How does a WF₆ layer spread over an enclosure floor, and which parameters control it?

A batch of WF₆ mixed with dry nitrogen is let go on the floor of a large enclosure filled with dry nitrogen. I treat it as a fixed volume V of dense gas with reduced gravity g′ and front speed F√(g′h), where h is the mean depth and F is an assumed constant. My formula for the radius is r² = r₀² + 2Ft√(g′V/π).

When can I drop r₀, what does the concentration change, and does the layer reach the wall before floor drag takes over? I have V = 2 m³, a WF₆ mole fraction x = 1 %, r₀ = 1 m, and a circular wall of radius R = 5 m centred on the release.

Answer

Your formula follows from your premises. Its regimes are set by three lengths: the starting radius r₀, the wall radius R, and a viscous length L derived below.

1. Premises and solution

The floor is level, and the nitrogen above the layer is deep and at rest. Both gases are ideal, share one temperature and pressure, and do not react. The layer is a cylinder that takes up no nitrogen. It obeys the front law from t = 0, with F independent of depth and composition.

With layer density ρ and ambient density ρₐ, define

g′ = g(ρ − ρₐ)/ρₐ = gβx, where β = M(WF₆)/M(N₂) − 1.

Here M is the molecular mass, and the second form follows from the ideal gas law. Putting h = V/(πr²) into dr/dt = F√(g′h) gives

r dr/dt = K, where K = F√(g′V/π).  (1)

Integration gives r² = r₀² + 2Kt, which is your formula.

2. Dimensional analysis

The five quantities r, t, r₀, V and g′ involve two dimensions, so they form three groups: r/r₀, t√(g′/r₀) and V/r₀³. Equation (1) contains V and g′ through the product B = g′V, with units m⁴/s², and this removes one group. Define

t₀ = (1/2)r₀²/K, τ = t/t₀.

With front speed u, starting depth h₀ = V/(πr₀²) and starting speed u₀ = K/r₀,

r = r₀√(1 + τ), h = h₀/(1 + τ), u = u₀/√(1 + τ).  (2)

If r₀ is dropped as well, the single group r⁴/(Bt²) remains, and dimensions force r ∝ B^(1/4) t^(1/2).

3. Early and late times

The binomial series for τ ≪ 1 gives

r/r₀ = 1 + τ/2 − τ²/8 + …, h/h₀ = 1 − τ + …

The front starts at the constant speed u₀ and slows as the layer thins. For τ ≫ 1, expansion in 1/τ gives

r = √(2Kt) [1 + 1/(2τ) + …], h = [V/(2πKt)] [1 − 1/τ + …].

The leading terms describe a point source. The crossover is τ = 1, where the area has doubled and the depth has halved.

The sensitivities at fixed t follow from (2), each with the other two of r₀, F and B held fixed:

∂ln r/∂ln r₀ = 1/(1 + τ)
∂ln r/∂ln F = τ/[2(1 + τ)]
∂ln r/∂ln B = τ/[4(1 + τ)]

Since τ ∝ F√B t/r₀², a wide source, a small F or a weak buoyancy gives the early regime, with exponents tending to 1, 0 and 0. The opposite limits give 0, 1/2 and 1/4.

The point-source radius falls short of r by the fraction 1 − √(τ/(1 + τ)). You can therefore drop r₀ within a tolerance ε once

τ ≥ (1 − ε)²/[ε(2 − ε)].  (3)

4. Concentration

Let Vₚ = xV be the volume the WF₆ would fill undiluted. Then B = gβVₚ, which is independent of x. At fixed Vₚ and r₀, dilution lowers g′ and raises h by the same factor. The radius history is unchanged, while the depth scales as 1/x.

Nitrogen mixed uniformly into the layer during spreading also leaves B unchanged. The radius law thus holds for an entraining layer with the same F, although its depth is then V(t)/(πr²). Below, V stays fixed.

5. Viscosity

Give the layer a dynamic viscosity η, and take ν = η/ρₐ as an assumed constant. Define the drag crossover tᵥ as the time at which the depth in (2) equals √(νt). With τᵥ = tᵥ/t₀ this reads

τᵥ(1 + τᵥ)² = Λ, where Λ = h₀²/(νt₀) = (L/r₀)⁶,  (4)

L = [2KV²/(π²ν)]^(1/6).

The left side of (4) rises monotonically from zero, so there is one positive root. Call the radius at that time rᵥ.

For Λ ≪ 1, iterating τᵥ = Λ − 2τᵥ² − τᵥ³ gives

tᵥ = (h₀²/ν)(1 − 2Λ + …), rᵥ = r₀(1 + Λ/2 + …).

The crossover then comes while the front is still close to its starting position.

For Λ ≫ 1, put y = τᵥ + 2/3. Equation (4) becomes y³ − y/3 − 2/3³ = Λ, so y = Λ^(1/3) + Λ^(−1/3)/9 + …, and

tᵥ = t_L − 2t₀/3 + …, rᵥ = L[1 + r₀²/(6L²) + …],

t_L = (1/2)L²/K = [V/(4πF²g′ν)]^(1/3).

The two regimes meet at r₀ ≈ L. A point-source interval t₀ ≪ t ≪ tᵥ requires (L/r₀)² ≫ 1. In terms of the amount released,

t_L ∝ Vₚ^(1/3) x^(−2/3) ν^(−1/3), L ∝ [Vₚ^(5/2)/(x²ν)]^(1/6).

6. The drag-dominated limit

For this limit, replace the cylinder and the front law by a thin layer with hydrostatic pressure, no inertia, no slip at the floor and no stress on top. Let d(s,t) be its depth at distance s from the axis.

The radial velocity v at height z obeys ν ∂²v/∂z² = g′ ∂d/∂s. Two integrations and an average over the depth give the mean velocity

w = −[g′d²/(3ν)] ∂d/∂s.

Try d = H(1 − s²/r²)^(1/3), whose volume is V = 3πr²H/4. This profile gives w = (2/9)g′H³s/(νr²). It keeps its shape and volume if w = (s/r) dr/dt. Eliminating H and integrating from a point source gives

r⁸ = 2¹⁰ g′V³t/(3⁵π³ν).  (5)

The growth exponent is now 1/8 instead of 1/2. Curve (5) crosses r = √(2Kt) at

t_× = [2⁸/(3⁵F²)]^(1/3) t_L.

This second definition of the crossover has the same scaling with V, g′ and ν as t_L.

7. The wall

Write δ = R − r₀. By (2), the arrival time is

t_R = (δ/u₀)[1 + δ/(2r₀)] = (1/2)(R²/K)(1 − r₀²/R²).

The first form displays the correction for a narrow gap, and the second that for a large enclosure. The depth on arrival is h_R = V/(πR²).

Since h falls while √(νt) rises, the wall comes before the drag crossover if h_R > √(νt_R). At fixed Vₚ and r₀, t_R is independent of x, so the condition is

x < x_c = Vₚ/[πR²√(νt_R)].

8. Your numbers

Take g = 9.81 m/s² and atomic masses of 183.84 amu for W, 18.998 amu for F and 14.007 amu for N. Assume F = 1.2 and ν = 15 mm²/s; the results that depend on them belong to this model.

Then β = 9.63, g′ = 0.945 m/s², K = 0.931 m²/s, h₀ = 63.7 cm and t₀ = 0.537 s. Equation (2) gives:

t = 0.2 s: r = 1.17 m, h = 46.4 cm, u = 0.794 m/s
t = 2 s: r = 2.17 m, h = 13.5 cm, u = 0.428 m/s
t = 10 s: r = 4.43 m, h = 3.25 cm, u = 0.210 m/s

By (3), you can drop r₀ within 5 % after 4.97 s. The front reaches the wall later, at t_R = 12.9 s, with a depth of 2.55 cm.

For drag, Λ = 5.03 × 10⁴ and L = 6.08 m. Without the wall, (4) gives tᵥ = 19.5 s at rᵥ = 6.10 m, and the second definition gives t_× = 17.9 s. The wall comes first by either definition.

The full radius (2) is compared with the point-source law √(2Kt) and the drag-dominated law (5) on logarithmic axes, for your V, x and r₀ with F = 1.2 and ν = 15 mm²/s, each continued as if there were no wall. The full solution stays near r₀ at first, bends around t₀ = 0.537 s and then approaches the point-source line of slope 1/2. It reaches R = 5 m at t_R = 12.9 s, shortly before it crosses the drag line of slope 1/8 and before the marked crossover tᵥ = 19.5 s.

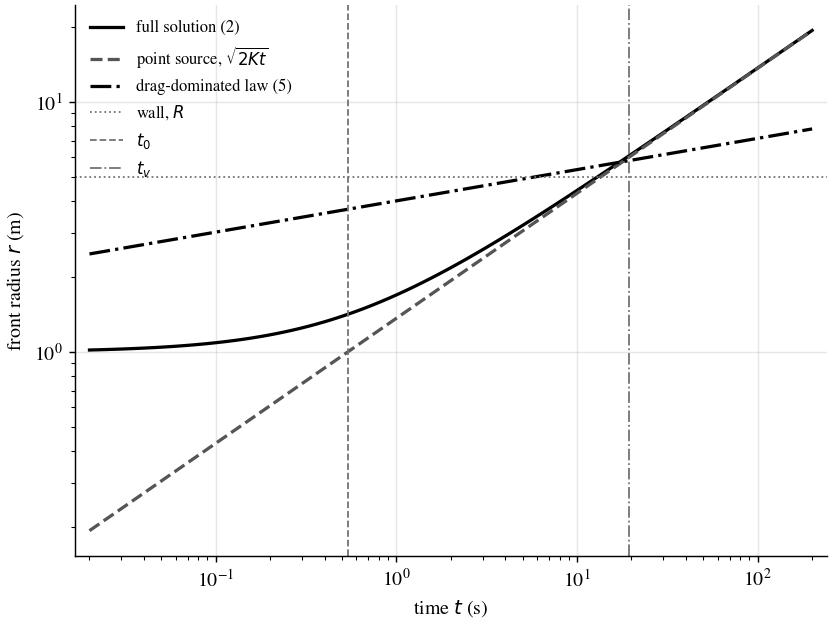

For your Vₚ = 0.0200 m³, the wall precedes tᵥ up to x_c = 1.83 %. Released undiluted with the same r₀, F and ν, this amount has Λ = 5.03. It reaches the drag crossover at 0.601 s and a radius of 1.46 m, before condition (3) is met and before it reaches the wall.